# Induction law for the oxidation of hydrogen-terminated silicon

**On what is being counted.** The surface is modelled as $N$ equivalent sites. On monohydride Si(111) a site is one top-layer silicon atom, with three back bonds to the layer below and one bond to hydrogen. Each site is in one of three states:

- *protected*, still carrying its hydrogen;
- *unprotected*, with the hydrogen lost but no oxygen in its back bonds;
- *oxidised*, with oxygen in at least one back bond.

The probabilities of these states at time $t$ are $h$, $u$ and $\theta$, with $h+u+\theta=1$. Further uptake of oxygen leaves an oxidised site in the same state, so $\theta$ measures a coverage and not a thickness.

**On what "first order" assumes.** The law rests on four premises, which are also its range of validity.

1. In a short interval $dt$, a protected site loses its hydrogen with probability $k_1\,dt$, and an unprotected site is oxidised with probability $k_2\,dt$.
2. The positive constants $k_1$ and $k_2$ do not depend on time, on the history of the site or on the states of other sites.
3. No other transition occurs: hydrogen does not return, oxygen does not leave, and a protected site is not oxidised directly.
4. At $t=0$ every site is protected.

**On getting from one site to the surface.** A site is protected at $t+dt$ if it was protected at $t$ and did not react, so $h(t+dt)=h(t)(1-k_1dt)$. The unprotected state gains what the protected state loses and passes $k_2u\,dt$ on to the oxidised state. Dividing these balances by $dt$ and letting $dt\to0$ gives

$$\dot h=-k_1h,\qquad \dot u=k_1h-k_2u,\qquad \dot\theta=k_2u, \tag{1}$$

where a dot denotes $d/dt$, and $h(0)=1$, $u(0)=\theta(0)=0$.

The sites are independent by premise 2, so the number of oxidised sites follows a binomial distribution. The oxidised fraction therefore has mean $\theta$ and standard deviation $\sqrt{\theta(1-\theta)/N}$. For $N\to\infty$ the probability and the site fraction coincide.

**On the integration.** The first of equations (1) gives $h=e^{-k_1t}$. Insert this in the second and multiply by the integrating factor $e^{k_2t}$:

$$\frac{d}{dt}\left(u\,e^{k_2t}\right)=k_1e^{(k_2-k_1)t}. \tag{2}$$

For $k_1\ne k_2$, integration from $0$ to $t$ yields $u\,e^{k_2t}=k_1\left[e^{(k_2-k_1)t}-1\right]/(k_2-k_1)$, that is,

$$u=\frac{k_1}{k_2-k_1}\left(e^{-k_1t}-e^{-k_2t}\right). \tag{3}$$

The oxidised fraction follows from $\theta=1-h-u$. In the sum $h+u$ the coefficient of $e^{-k_1t}$ is $1+k_1/(k_2-k_1)=k_2/(k_2-k_1)$, and the induction law results:

$$\boxed{\theta(t)=1-\frac{k_2e^{-k_1t}-k_1e^{-k_2t}}{k_2-k_1}} \tag{4}$$

It gives $\theta(0)=0$ and tends to $1$ as $t\to\infty$.

**On the vanishing denominator.** For $k_1=k_2=k$ the right side of (2) is the constant $k$. Then $u=kt\,e^{-kt}$ and

$$\theta=1-(1+kt)\,e^{-kt}. \tag{5}$$

L'Hôpital's rule, applied to (4) with respect to $k_2$, gives the same expression, so the law is continuous at equal rate constants.

**On the meaning of the rate.** Write $r=\dot\theta=k_2u$ for the oxidation rate. Leaving the integral of (2) unevaluated gives

$$r(t)=\int_0^t k_1e^{-k_1t'}\;k_2e^{-k_2(t-t')}\,dt'. \tag{6}$$

The first factor is the probability density for losing the hydrogen at $t'$. The second is the density for then waiting $t-t'$ until oxidation. The integrand is positive, so $\theta$ rises monotonically, and $r$ is the probability density of the time at which a site is oxidised.

The mean of that time follows by parts, the boundary term vanishing because $1-\theta$ decays exponentially:

$$\tau=\int_0^\infty t\,r\,dt=\int_0^\infty(h+u)\,dt=\frac1{k_1}+\frac1{k_2}. \tag{7}$$

The last step uses $\int_0^\infty u\,dt=\theta(\infty)/k_2$, from the third of equations (1).

**On the missing linear term.** Expand the exponentials in (4). The coefficient of $t^n$ in the numerator is $(-1)^n(k_2k_1^n-k_1k_2^n)/n!$. For $n=0$ it equals $k_2-k_1$, which cancels the leading $1$, and for $n=1$ it vanishes. For $n=2$ it is $-k_1k_2(k_2-k_1)/2$, and for $n=3$ it is $k_1k_2(k_2^2-k_1^2)/6$. Hence

$$\theta=\tfrac12k_1k_2t^2-\tfrac16k_1k_2(k_1+k_2)\,t^3+O(t^4). \tag{8}$$

The curve starts with zero slope because the rate is proportional to $u$, which must first build up from zero as $k_1t$.

**On how long the parabola lasts.** The integrand of (6) is $k_1k_2e^{-x}$, with $x=k_1t'+k_2(t-t')\ge0$. For such $x$ one has $1-x\le e^{-x}\le1$, and the integral of $x$ over $t'$ is $(k_1+k_2)t^2/2$. Thus $r$ lies between $k_1k_2\left[t-(k_1+k_2)t^2/2\right]$ and $k_1k_2t$. A second integration over time gives

$$1-\frac{(k_1+k_2)\,t}{3}\;\le\;\frac{\theta}{\tfrac12k_1k_2t^2}\;\le\;1. \tag{9}$$

The parabola is therefore an upper bound, and $\theta$ is at least nine tenths of it up to $t=3/[10(k_1+k_2)]$.

**On the time of fastest oxidation.** The rate is zero at $t=0$, positive afterwards, and tends to zero at long times, so it has a maximum. Differentiating $r=k_2u$ with (3) gives

$$\dot r=\frac{k_1k_2}{k_2-k_1}\left(k_2e^{-k_2t}-k_1e^{-k_1t}\right).$$

This vanishes when $e^{(k_2-k_1)t}=k_2/k_1$. The exponential is monotonic in $t$, so there is a single root, which must be the maximum of $r$ and the inflection point of $\theta$:

$$\boxed{t_*=\frac{\ln(k_2/k_1)}{k_2-k_1}} \tag{10}$$

The same quantity can be written as $t_*=\int_0^1dy/[k_1+(k_2-k_1)y]$. The integrand runs from $1/k_1$ to $1/k_2$, so $t_*$ lies between these two lifetimes whichever is longer. For equal constants it becomes $1/k$.

**On the height of the maximum.** Let a star mark values at $t_*$. There $\dot u=0$, so (1) requires $k_1h_*=k_2u_*=r_*$. The first equality with $h_*=e^{-k_1t_*}$ fixes the rate, and $h_*+u_*=r_*/k_1+r_*/k_2$ fixes the coverage:

$$r_*=k_1e^{-k_1t_*}=k_1\left(\frac{k_1}{k_2}\right)^{k_1/(k_2-k_1)},\qquad \theta_*=1-r_*\tau. \tag{11}$$

**On which step is the slow one.** Exchanging $k_1$ and $k_2$ reverses the signs of both numerator and denominator in (4) and leaves $\theta(t)$ unchanged. The oxidation curve thus determines the pair of constants but not their order. The hydrogen coverage settles the order, since $\ln h=-k_1t$ does not contain $k_2$.

Call the smaller constant $k_s$ and the larger $k_f$. At long times the exponential containing $k_f$ dies out first, and $1-\theta$ approaches $k_fe^{-k_st}/(k_f-k_s)$. The slower step sets the decay constant of the final approach to full coverage.

**On the term "induction time".** Define $t_{\mathrm{ind}}$ as the time at which the tangent at the inflection point, $\theta_*+r_*(t-t_*)$, crosses zero. With (11),

$$t_{\mathrm{ind}}=t_*-\frac{\theta_*}{r_*}=t_*+\tau-\frac1{r_*}. \tag{12}$$

Because $0<r<r_*$ for $0<t<t_*$, one has $0<\theta_*<r_*t_*$, and therefore $0<t_{\mathrm{ind}}<t_*$.

To see which step controls it, put $\rho=k_2/k_1$ and $z=k_1t_*=\ln\rho/(\rho-1)$. Then $k_2t_*=\rho z$, $k_2\tau=\rho+1$ and $k_2/r_*=\rho e^z$, so that

$$k_2t_{\mathrm{ind}}=1-\rho\left(e^z-1-z\right). \tag{13}$$

Since $e^z>1+z$ for $z>0$, it follows that $t_{\mathrm{ind}}<1/k_2$. The exchange symmetry then gives $t_{\mathrm{ind}}<1/k_1$ as well, so the induction time is shorter than both lifetimes.

As $\rho\to\infty$, $z$ tends to zero and the subtracted term behaves as $\rho z^2/2\sim(\ln\rho)^2/(2\rho)$, which also tends to zero. Making the hydrogen more durable at fixed $k_2$ thus flattens the curve, because $r_*<k_1$, while $t_{\mathrm{ind}}$ tends to $1/k_2$.

**On an incomplete termination.** Replace premise 4 by a start in which a fraction $\varepsilon$ of the sites is unprotected and the rest are protected, with $0<\varepsilon<1$. Equations (1) are linear, so the contributions of the two groups add:

$$\theta_\varepsilon=(1-\varepsilon)\,\theta+\varepsilon\left(1-e^{-k_2t}\right). \tag{14}$$

The initial rate is now $\varepsilon k_2$, and its initial derivative is $k_2[(1-\varepsilon)k_1-\varepsilon k_2]$. The rate rises at first if

$$\varepsilon<\varepsilon_c=\frac{k_1}{k_1+k_2}. \tag{15}$$

Differentiating the second of equations (1) gives $d(\dot u\,e^{k_2t})/dt=-k_1^2h\,e^{k_2t}<0$. A rate that does not rise at the start therefore falls at all later times, and for $\varepsilon\ge\varepsilon_c$ there is no induction period.

**On where the air enters.** Assume that water removes the protection and that molecular oxygen carries out the second step. Treat each as an ideal gas of molecular mass $m$, with constant partial pressure $p$ and temperature $T$ at the surface. The number density $p/k_BT$, multiplied by the Maxwell average of the velocity component $v$ directed towards the surface, gives the incident flux

$$\Phi=\frac{p}{k_BT}\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv=\frac{p}{\sqrt{2\pi mk_BT}},$$

where $k_B$ is Boltzmann's constant. With $n_s$ sites per unit area, each site is struck $\Phi/n_s$ times per unit time. If $s_1$ and $s_2$ are constant reaction probabilities per impact on a protected and an unprotected site respectively, then

$$k_1=\frac{s_1\Phi_{\mathrm{H_2O}}}{n_s},\qquad k_2=\frac{s_2\Phi_{\mathrm{O_2}}}{n_s}. \tag{16}$$

In this model the coefficient of $t^2$ in (8) is proportional to the product of the two partial pressures.

**On the numbers for Si(111):H in humid room air.** Take air at 300 K containing water (18 amu) at 1.5 kPa and oxygen (32 amu) at 21 kPa. Assume a site density $n_s$ = 8 × 10¹⁴ cm$^{-2}$ and reaction probabilities $s_1$ = 2 × 10⁻¹² and $s_2$ = 10⁻¹². These three are assumed parameters, so the results below belong to the model surface and not to the material.

The fluxes are 5.38 × 10²¹ cm$^{-2}$ s$^{-1}$ for water and 5.65 × 10²² cm$^{-2}$ s$^{-1}$ for oxygen. Equation (16) gives $k_1$ = 1.34 × 10⁻⁵ s$^{-1}$ and $k_2$ = 7.06 × 10⁻⁵ s$^{-1}$. The two lifetimes are 20.7 h and 3.94 h, and the mean oxidation time is $\tau$ = 24.6 h. Equations (3) and (4), with $h=e^{-k_1t}$, give the following course.

| Time (hours) | $h$ | $u$ | $\theta$ | $\theta/(\tfrac12k_1k_2t^2)$ |
|---|---|---|---|---|
| 1 | 0.953 | 0.0417 | 0.00557 | 0.905 |
| 4 | 0.824 | 0.109 | 0.0673 | 0.684 |
| 12 | 0.559 | 0.120 | 0.320 | 0.361 |
| 48 | 0.0979 | 0.0230 | 0.879 | 0.0620 |

By (9), the coverage stays above nine tenths of the parabola for at least the first 0.99 h. By (15), an initial unprotected fraction of 0.16 or more would remove the induction period. For the fully terminated model surface, (12) gives an induction time of 2.14 h. Oxidation is fastest at $t_*$ = 8.06 h, when the oxidised fraction is 0.194 and is growing by 0.0328 per hour.

The fraction of sites in each of the three states is plotted against time for the fully terminated model surface, with $k_1$ = 1.34 × 10⁻⁵ s$^{-1}$ and $k_2$ = 7.06 × 10⁻⁵ s$^{-1}$. While $h$ falls from the outset, $\theta$ starts with zero slope and is steepest at $t_*$, where $u$ passes through its maximum. The tangent at that point crosses zero at the induction time, $t_{\mathrm{ind}}$ = 2.14 h.

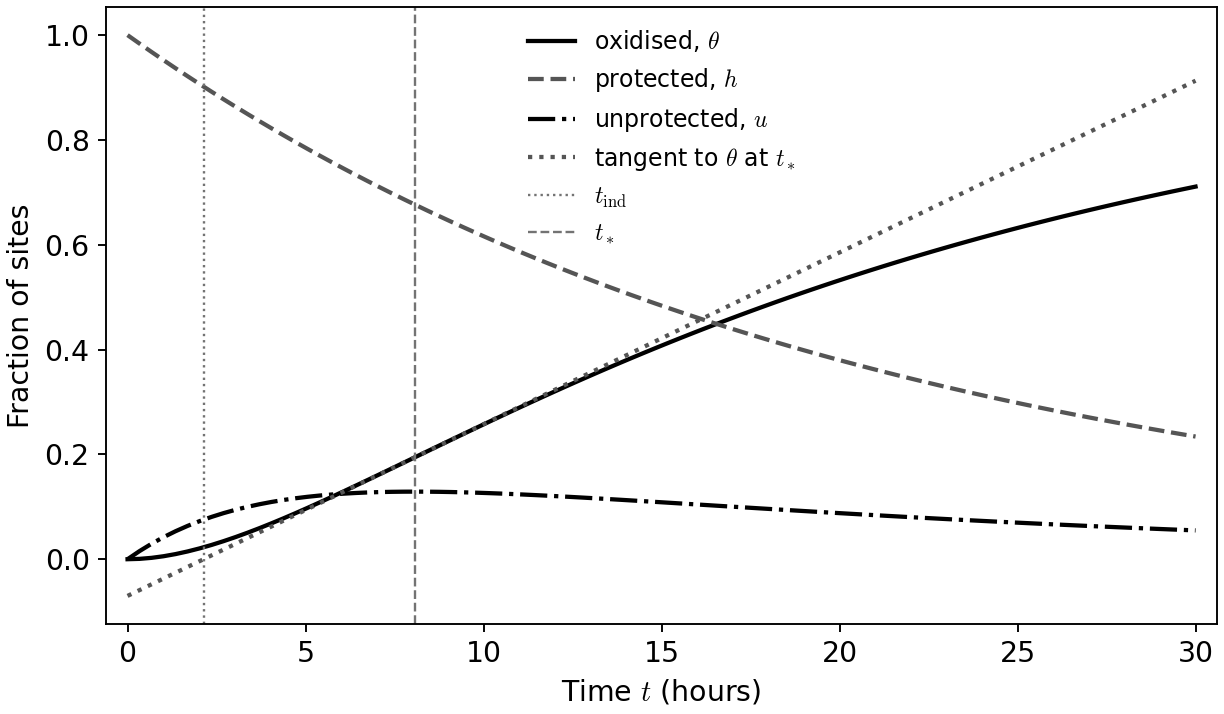

